# A basis-set limit from four energies of N₂

**Student:** I have CCSD(T) atomisation energies of N₂, $D_B=2E_B(\mathrm N)-E_B(\mathrm N_2)$, in four one-electron bases $B$ of growing size, with clamped nuclei and no vibrational energy. Each comes with the "projected interaction at coalescence", $W_B$, at the bond midpoint. The values are made for the exercise and rounded as data are.

| Basis | $W_B$ (hartree) | $D_B$ (kJ/mol) |
|---|---|---|
| 1 | 2.02 | 903.4 |
| 2 | 2.61 | 927.8 |
| 3 | 3.19 | 938.3 |
| 4 | 3.83 | 943.0 |

The errors are independent. Their standard deviations, rounding included, are $\sigma$ = 0.3 kJ/mol for each energy and a fraction $\epsilon$ = 0.5 % of each $W_B$. I am to infer the basis-set limit and the pair density behind the drift. But why should a density functional know anything about a basis?

## The complementary functional

**Lecturer:** Because we can put the basis into its definition. Use atomic units and real wave functions of $N_e$ electrons, with $\hat H=\hat T+\hat V_{ee}+\sum_i v(\mathbf r_i)$. For a density $n$ that a wave function $\Psi_B$ built from the basis can produce, define

$$F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle,\qquad F_B[n]=\min_{\Psi_B\to n}\langle\Psi_B|\hat T+\hat V_{ee}|\Psi_B\rangle .$$

The second minimum runs over a subset of the first, so the complement $\bar E_B[n]=F[n]-F_B[n]$ is negative or zero. Minimising first at fixed density and then over densities gives

$$\min_{\Psi_B}\Big\{\langle\Psi_B|\hat H|\Psi_B\rangle+\bar E_B[n_{\Psi_B}]\Big\}=\min_{n\text{ from }B}\Big\{F[n]+\int v\,n\,d^3r\Big\}.$$

By the Levy–Lieb variational principle, the right side is the ground-state energy if the basis can produce the ground-state density.

**Student:** CCSD(T) is not that minimisation.

**Lecturer:** So we need a premise. For each species we take $E_\infty=E_B+\bar E_B$, where $E_\infty$ is the basis-set limit of CCSD(T), and we ignore changes of the density from basis to basis.

## The local range parameter

**Student:** Then you have renamed the unknown. How do I evaluate $\bar E_B$?

**Lecturer:** Start from the interaction as the basis represents it. Let $\hat\Pi_B$ project electrons 1 and 2 onto the basis, and choose a normalised reference wave function $\Psi_B$. With $\int d\tau$ covering all spins and the positions of the other electrons, define

$$n_{2,B}(\mathbf r_1,\mathbf r_2)=N_e(N_e-1)\int\Psi_B^2\,d\tau,$$

$$f_B(\mathbf r_1,\mathbf r_2)=N_e(N_e-1)\int\Psi_B\,\hat\Pi_B\big(r_{12}^{-1}\Psi_B\big)\,d\tau,$$

and $W_B(\mathbf r_1,\mathbf r_2)=f_B/n_{2,B}$ wherever $n_{2,B}>0$. All pair densities here integrate to $N_e(N_e-1)$. Since $\hat\Pi_B\Psi_B=\Psi_B$,

$$\frac12\iint W_B\,n_{2,B}\,d^3r_1\,d^3r_2=\langle\Psi_B|\hat V_{ee}|\Psi_B\rangle .$$

In a complete basis $W_B=1/r_{12}$. In a finite basis of bounded functions, $f_B$ is a finite sum of bounded orbital products, so $W_B$ is finite at coalescence.

The interaction $\operatorname{erf}(\mu r_{12})/r_{12}$ is finite there too, with the value $2\mu/\sqrt\pi$. Equating the two at each point defines

$$\mu_B(\mathbf r)=\frac{\sqrt\pi}{2}\,W_B(\mathbf r,\mathbf r).$$

**Student:** That is a range parameter. I need an energy.

**Lecturer:** Let $\Psi^\mu$ minimise the kinetic energy plus the erf interaction at density $n$. The multideterminant short-range correlation functional is

$$\bar E^{\mathrm{sr},\mu}_{c,\mathrm{md}}[n]=F[n]-\langle\Psi^\mu|\hat T+\hat V_{ee}|\Psi^\mu\rangle .$$

Like $\bar E_B$, it subtracts from $F[n]$ the kinetic and full Coulomb energy of a wave function that has the right density but was optimised for an interaction finite at coalescence. The mapping consists in replacing $\bar E_B$ by this functional, with $\mu=\mu_B(\mathbf r)$ at each point. That is our second premise.

## The limit of large $\mu$

**Student:** Your functional still contains two unknown wave functions.

**Lecturer:** At large $\mu$ we can find their difference. Let $n$ belong to the ground state $\Psi$ of $\hat H$, with energy $E_0$, and put $\delta\Psi=\Psi^\mu-\Psi$. The densities agree, so the external potential cancels. With $(\hat H-E_0)\Psi=0$ this gives

$$\bar E^{\mathrm{sr},\mu}_{c,\mathrm{md}}=-\langle\delta\Psi|\hat H-E_0|\delta\Psi\rangle .$$

We keep the leading local term: near each coalescence, $\delta\Psi$ is the coalescence value of $\Psi$ times a function $u(r_{12})$. The relative motion has reduced mass 1/2 and kinetic operator $-\nabla^2$. Balancing that operator against the interaction in each of the two Schrödinger equations and subtracting gives

$$\nabla^2u=-\frac{\operatorname{erfc}(\mu r_{12})}{r_{12}},\qquad \tilde u(k)=\frac{4\pi}{k^4}\Big(1-e^{-k^2/4\mu^2}\Big),$$

where $\tilde u(k)=\int u\,e^{-i\mathbf k\cdot\mathbf r}d^3r$.

Thus $u$ is of order $1/\mu$ in a region of radius $1/\mu$. In that region the kinetic term of the quadratic form scales as $\mu^{-3}$ and the Coulomb term as $\mu^{-4}$, so we keep the kinetic term. Write $P=\int n_2(\mathbf r,\mathbf r)\,d^3r$ for the integrated on-top pair density of $\Psi$. There are $N_e(N_e-1)/2$ pairs, and Parseval's theorem gives

$$\bar E^{\mathrm{sr},\mu}_{c,\mathrm{md}}\simeq-\frac P2\int\frac{d^3k}{(2\pi)^3}\,k^2\tilde u^2=-\frac{P}{2\mu^3}\int_0^\infty\frac{(1-e^{-t^2})^2}{t^4}\,dt,$$

with $k=2\mu t$. One integration by parts turns the last integral into

$$\frac43\int_0^\infty\frac{e^{-t^2}-e^{-2t^2}}{t^2}\,dt=\frac{4\sqrt\pi}{3}\big(\sqrt2-1\big).$$

If $\mu_B(\mathbf r)$ varies slowly over a distance $1/\mu_B$, each point contributes with its own range parameter, and the mapped correction tends to

$$\bar E_B\simeq\frac{2\sqrt\pi\,(1-\sqrt2)}{3}\int\frac{n_2(\mathbf r,\mathbf r)}{\mu_B(\mathbf r)^3}\,d^3r .$$

Call the prefactor $-C$, so that $C$ = 0.4894.

## What matching at one point leaves open

**Student:** I object. You matched two interactions at a single separation, yet the energy is an integral over all $k$. Why should the coefficient survive?

**Lecturer:** It need not, and we can test it. Take an opposite-spin pair in a large box, with a constant spatial reference wave function and a basis of plane waves with $k<\kappa$. The projector removes the Fourier components of $1/r_{12}$ beyond $\kappa$:

$$W_B=\int_{k<\kappa}\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{i\mathbf k\cdot\mathbf r_{12}}=\frac{2}{\pi}\,\frac{\operatorname{Si}(\kappa r_{12})}{r_{12}},$$

where Si is the sine integral. At coalescence this is $2\kappa/\pi$, so $\mu_B=\kappa/\sqrt\pi$, and the mapping predicts $-C\pi^{3/2}P/\kappa^3$.

Now evaluate the same quadratic form directly. The missing part of the wave function has $\tilde u=4\pi/k^4$ for $k>\kappa$ and zero below, which gives $-4P/(3\kappa^3)$. The ratio of the mapped to the direct result is

$$\lambda=\frac{\pi^2}{2}\big(\sqrt2-1\big),$$

or 2.04.

**Student:** So the power is right and the coefficient is wrong.

**Lecturer:** For this basis, yes. We therefore divide the mapped correction by an unknown positive factor $\lambda$, taken to be the same for all four bases and both species. The mapping as first stated is $\lambda=1$.

## Inverting the data

**Student:** I also have one value of $W_B$ per basis, and your integral needs a whole function.

**Lecturer:** That takes a last premise: enlarging the basis rescales the range parameter without changing its profile. Write $\mu_B(\mathbf r)=\mu_i\,g(\mathbf r)$ for basis $i$, with one fixed profile $g$ for the molecule and one for the atom, and with $g=1$ at the bond midpoint. Then $\mu_i$ is $\sqrt\pi/2$ times the tabulated $W_B$. Taking all four bases to obey the large-$\mu$ law, and inserting $E_B=E_\infty-\bar E_B$ into the atomisation energy, we get

$$D_i=D_\infty-Ax_i,\qquad x_i=\mu_i^{-3},\qquad A=\frac{CQ}{\lambda},$$

$$Q=\int_{\mathrm N_2}\frac{n_2(\mathbf r,\mathbf r)}{g^3}\,d^3r-2\int_{\mathrm N}\frac{n_2(\mathbf r,\mathbf r)}{g^3}\,d^3r .$$

The unknowns are the limit $D_\infty$ and the slope $A$, which carries the weighted excess $Q$ of on-top pair density in the molecule.

**Student:** A straight line, then. But my abscissae have errors too.

**Lecturer:** Carry them into the ordinate. Since $\delta x/x=-3\,\delta W/W$, point $i$ misses the true line, to first order, by

$$e_i=\delta D_i-3x_iA\,\frac{\delta W_i}{W_i},$$

whose variance is $s_i^2=\sigma^2+(3\epsilon x_iA)^2$. In these variances we use the slope through the end points, $(D_4-D_1)/(x_1-x_4)$ = 266 kJ mol⁻¹ bohr³, and then hold the weights $w_i=1/s_i^2$ fixed.

Put $S=\sum w_i$, let $\bar x$ and $\bar D$ be the weighted means, and put $S_{xx}=\sum w_i(x_i-\bar x)^2$. Minimising $\chi^2=\sum w_i(D_i-D_\infty+Ax_i)^2$ gives

$$A=-\frac{\sum w_i(x_i-\bar x)D_i}{S_{xx}},\qquad D_\infty=\bar D+A\bar x=\sum a_iD_i,$$

$$a_i=w_i\left[\frac1S-\frac{\bar x\,(x_i-\bar x)}{S_{xx}}\right].$$

The errors $e_i$ enter these estimates through the same linear coefficients as the $D_i$. Because $w_is_i^2=1$, the variance of $\bar D$ is $1/S$ and that of $A$ is $1/S_{xx}$. The two are uncorrelated, because $\sum w_i(x_i-\bar x)=0$. Hence

$$\sigma_A^2=\frac1{S_{xx}},\qquad \sigma_\infty^2=\frac1S+\frac{\bar x^2}{S_{xx}},\qquad \operatorname{cov}(D_\infty,A)=\frac{\bar x}{S_{xx}} .$$

**Student:** Here is what I get, with the residual taken as datum minus line.

| Basis | $\mu_i$ (bohr⁻¹) | $x_i$ (bohr³) | $s_i$ (kJ/mol) | $a_i$ | Residual (kJ/mol) |
|---|---|---|---|---|---|
| 1 | 1.790 | 0.1743 | 0.76 | -0.229 | 0.30 |
| 2 | 2.313 | 0.0808 | 0.44 | 0.005 | -0.42 |
| 3 | 2.827 | 0.0443 | 0.35 | 0.435 | 0.26 |
| 4 | 3.394 | 0.0256 | 0.32 | 0.788 | -0.06 |

The limit is $D_\infty$ = 949.93 ± 0.34 kJ/mol and the slope is $A$ = 269 ± 5 kJ mol⁻¹ bohr³, with a correlation coefficient of 0.81. The minimum $\chi^2$ is 1.7 for two degrees of freedom, and every residual is smaller than its $s_i$.

Fitting $D_i=D_\infty-Ax_i$ turns the basis-set limit into an intercept, as I see when I plot the four energies and the fitted line against $x=\mu^{-3}$. The bases grow from right to left, and their energies follow the line closely. Beyond the largest basis, at $x_4$ = 0.0256 bohr³, the line is an extrapolation, which reaches $D_\infty$ = 949.93 kJ/mol at $x=0$.

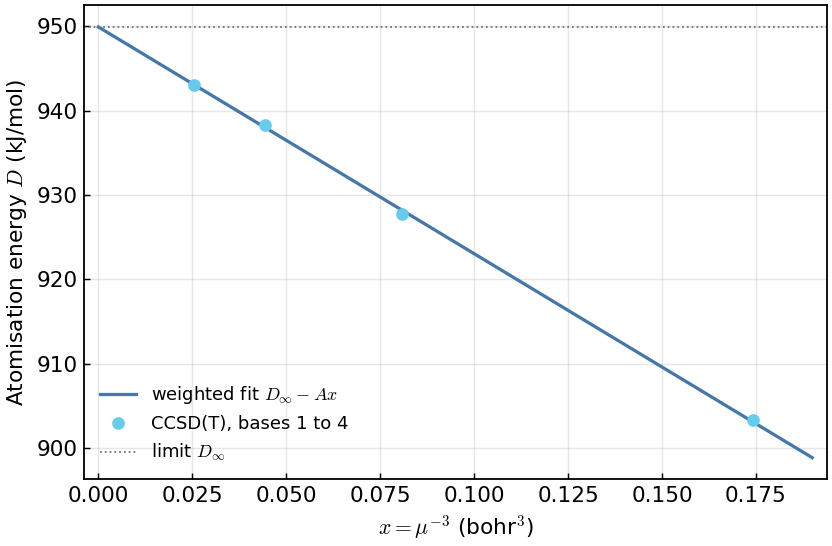

**Lecturer:** So the largest basis still lies 6.9 kJ/mol below the model's limit. The error of $W_B$ supplies most of the variance of the first point, and the error of the energy most of that of the fourth. Also $a_1$ is negative: raising the first energy flattens the line and lowers the intercept.

## What the data determine

**Student:** And the pair density? I can't separate $Q$ from $\lambda$.

**Lecturer:** No fit to these data can, since they enter as a ratio. With $A$ converted to atomic units, $Q/\lambda=A/C$ = 0.209 ± 0.004 bohr⁻³. That is $Q$ itself if $\lambda=1$. With the plane-wave factor, the same data give $Q$ = 0.427 ± 0.008 bohr⁻³ at the same $\chi^2$.

The sign holds for any positive $\lambda$. In this model the molecule has more weighted on-top pair density than its two atoms, so a finite basis misses more of its energy and underbinds it.

**Student:** If the coefficient can be off by a factor of about two, why trust the limit?

**Lecturer:** Because we fitted the slope instead of prescribing it. Multiply every $W_B$ by a common factor $b$. Each $x_i$ is divided by $b^3$ and $A$ is multiplied by $b^3$, so the products $Ax_i$, the weights and $D_\infty$ are unchanged. A common shift of the energies behaves differently: since $\sum a_i=1$, it passes in full into $D_\infty$. Any error of CCSD(T) shared by the four bases therefore stays in the answer and leaves no trace in the residuals.

**Student:** Then one more objection. You kept the leading power of $1/\mu$, and my smallest $\mu_i$ is below two inverse bohr. What if there is a $\mu^{-4}$ term?

**Lecturer:** Add $Gy_i$ to the model, with $y_i=\mu_i^{-4}$, and keep the weights. Fit $y_i$ itself to a line in $x_i$, writing $y_i=y_0+y'x_i+z_i$. The intercept is $y_0=\sum a_iy_i$, and the remainder obeys $\sum w_iz_i=\sum w_iz_ix_i=0$.

By this orthogonality, $G$ is fitted independently of the line, whose intercept now estimates $D_\infty+Gy_0$. With $S_{zz}=\sum w_iz_i^2$, the new estimates are

$$G=\frac{\sum w_iz_iD_i}{S_{zz}},\qquad D_\infty'=D_\infty-Gy_0,$$

and their variances are

$$\sigma_G^2=\frac1{S_{zz}},\qquad \sigma_\infty'^{\,2}=\sigma_\infty^2+\frac{y_0^2}{S_{zz}} .$$

**Student:** That gives $G$ = 46 ± 89 kJ mol⁻¹ bohr⁴, within one standard deviation of zero. So I can drop it.

**Lecturer:** Dropping it is a premise, and the smaller error bar depends on that premise. With the pure $\mu^{-3}$ law, these data give the model a CCSD(T) basis-set limit of 949.93 ± 0.34 kJ/mol. With the $\mu^{-4}$ coefficient left free, they give 950.36 ± 0.89 kJ/mol: the limit moves by less than its new standard deviation, and that standard deviation is more than twice the old one.